# Grand-canonical insertion and deletion: limits and scaling

## Rules

Rigid classical molecules in a volume $V$ exchange with a reservoir at temperature $T$ and chemical potential $\mu$; $\beta=1/kT$. With positions and orientations scaled to unit measure, $N$ molecules of potential energy $U$ have the weight

$$\frac{(zV)^N e^{-\beta U}}{N!},\qquad z=\frac{q\,e^{\beta\mu}}{\Lambda^3}=\frac{f}{kT}.$$

Here $\Lambda$ is the thermal wavelength and $q$ the internal partition function; the last equality defines the fugacity $f$.

Insertions (uniform position and orientation) and deletions (uniformly chosen molecule) are attempted equally often; deletion at $N=0$ is rejected. With $\Delta U=U_{\rm new}-U_{\rm old}$, detailed balance holds for

$$\mathrm{acc}(N\to N+1)=\min\left[1,\frac{zV e^{-\beta\Delta U}}{N+1}\right],$$

$$\mathrm{acc}(N\to N-1)=\min\left[1,\frac{N e^{-\beta\Delta U}}{zV}\right].$$

Both moves have the same equilibrium mean acceptance $A$.

## Scaling and limits

**Ideal gas** ($U=0$). Since $z$ is an inverse volume, the dimensionless parameter is $a=zV$. The distribution $P_N$ is Poisson with mean $a$, and $A=1-P_{\lfloor a\rfloor}$. The regimes meet at $a=1$:

- For $a<1$: $A=1-e^{-a}=a-a^2/2+\dots$
- For large integer $a$: $A=1-(2\pi a)^{-1/2}[1-1/(12a)+\dots]$.

**Cage model.** Take $M$ disjoint cages of volume $v$, filling a fraction $\phi=Mv/V<1$. Each holds at most one molecule, at energy $-\varepsilon<0$; other configurations have $U=\infty$. The groups $a$, $\beta\varepsilon$, $M$, $\phi$ enter $A$ through $M$, $\phi$ and $x=zv\,e^{\beta\varepsilon}$. The filling is

$$\theta=\frac{\langle N\rangle}{M}=\frac{x}{1+x},$$

which expands as $x-x^2+\dots$ for small $x$ and $1-1/x+\dots$ for large $x$.

| Range | Acceptance $A$ |
|---|---|
| $x\le\phi/M$ | $1-(1+x)^{-M}=Mx-M(M+1)x^2/2+\dots$ |
| $x\ge\phi$ | $\phi/(1+x)$ |
| $x\gg1$ | $(\phi/x)(1-1/x+\dots)$ |

For every $x$,

$$0\le1-\frac{(1+x)A}{\phi}\le\frac{\phi}{4(1-\phi)Mx}.$$

Thus $A\to\phi/(1+x)$ as $M\to\infty$ at fixed $x$ and $\phi$, and a plateau $A\approx\phi$ spans $\phi/[(1-\phi)M]\ll x\ll1$. The asymptotes $Mx$, $\phi$ and $\phi/x$ cross at $x=\phi/M$ and $x=1$, that is, at

$$f_1=\frac{kT}{V}e^{-\beta\varepsilon},\qquad f_2=\frac{kT}{v}e^{-\beta\varepsilon}.$$

At fixed $f$, $x$ falls with temperature and passes 1 at $T_2=\varepsilon/[kW(\varepsilon/fv)]$, with $W$ the principal Lambert function.

## Proofs

**Rules.** Summing over labellings gives an unordered configuration the density $(zV)^Ne^{-\beta U}$. Insertion has unit proposal density, and its reversal selects one of $N+1$ molecules. Balance therefore requires the acceptance ratio $r=zVe^{-\beta\Delta U}/(N+1)$, which $\min(1,r)/\min(1,1/r)$ satisfies. Summing the balanced fluxes over configurations equates the mean acceptances.

**Ideal gas.** Normalisation gives $P_N=e^{-a}a^N/N!$. Because $NP_N/a=P_{N-1}$, deletions yield

$$A=\sum_{1\le N\le a}P_{N-1}+\sum_{N>a}P_N=1-P_{\lfloor a\rfloor}.$$

The exponential and Stirling series give the limits.

**Cages.** Integration over positions gives $P_N=\binom MN x^N/(1+x)^M$, with mean $M\theta$ and relative variance $1/(Mx)$. Deletion costs $\varepsilon$, so

$$A=\langle\min(1,Y)\rangle,\qquad Y=\frac{N\phi}{Mx},\qquad y=\langle Y\rangle=\frac{\phi}{1+x}.$$

For $x\le\phi/M$, every occupied state has $Y\ge1$, so $A=1-P_0$. For $x\ge\phi$, every state has $Y\le1$, so $A=y$. In general, averaging

$$0\le Y-\min(1,Y)\le\frac{(Y-y)^2}{4(1-y)}$$

gives $0\le y-A\le y^2/[4(1-y)Mx]$, and $y<\phi$ yields the stated bound. Finally, $x=1$ reads $\beta\varepsilon\,e^{\beta\varepsilon}=\varepsilon/fv$, which gives $T_2$.

## Model of CO₂ in a microporous silica dielectric

Take $T$ = 300 K and $f$ = 1 bar, with assumed parameters $V$ = 40 nm³, $M$ = 100, $\phi$ = 0.1 and $\varepsilon$ = 0.2 eV. The results belong to this model.

| Quantity | Ideal gas | Cages |
|---|---|---|
| Parameter | $a$ = 0.966 | $x$ = 2.21 |
| $\langle N\rangle$ | 0.966 | 68.9 |
| $A$ | 0.619 | 0.0311 |

The crossovers lie at $f_1$ = 45.2 Pa, $f_2$ = 0.452 bar and $T_2$ = 330 K. Since $f>f_2$, the model is beyond the plateau: its filling is 0.689, and raising the fugacity lowers the acceptance.

The plot below shows the exact cage acceptance $A=\langle\min(1,Y)\rangle$ against fugacity, with its three asymptotes and the limit $\phi/(1+x)$, at $T$ = 300 K, $V$ = 40 nm³, $M$ = 100, $\phi$ = 0.1 and $\varepsilon$ = 0.2 eV. The acceptance rises as $Mx$, turns sharply onto the plateau $A\approx\phi$ near $f_1$, and bends gradually through $\phi/2$ at $f_2$ towards $\phi/x$. The large-$M$ limit follows the exact curve closely except near and below $f_1$, where the volume is mostly empty.

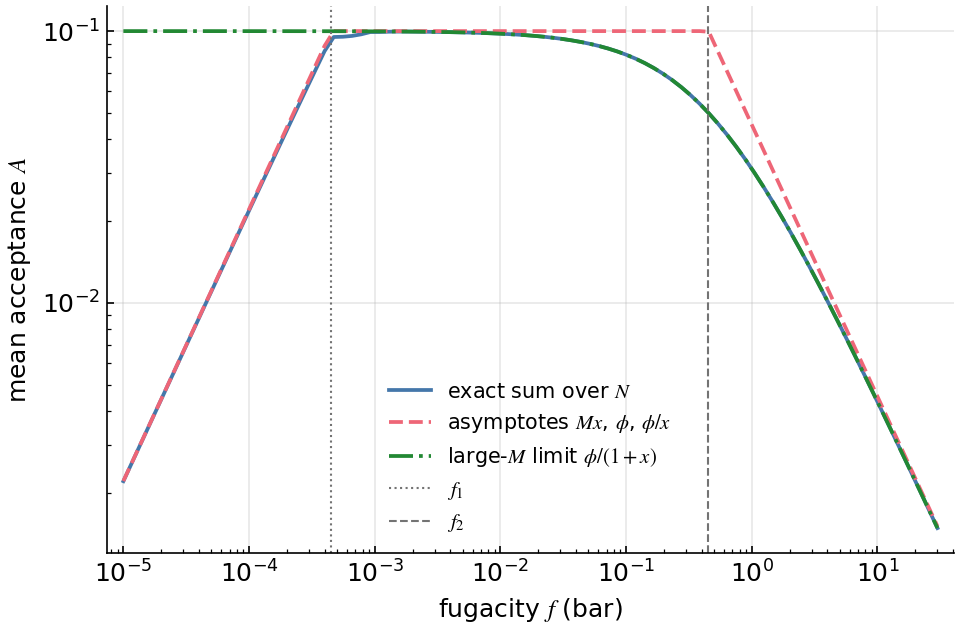

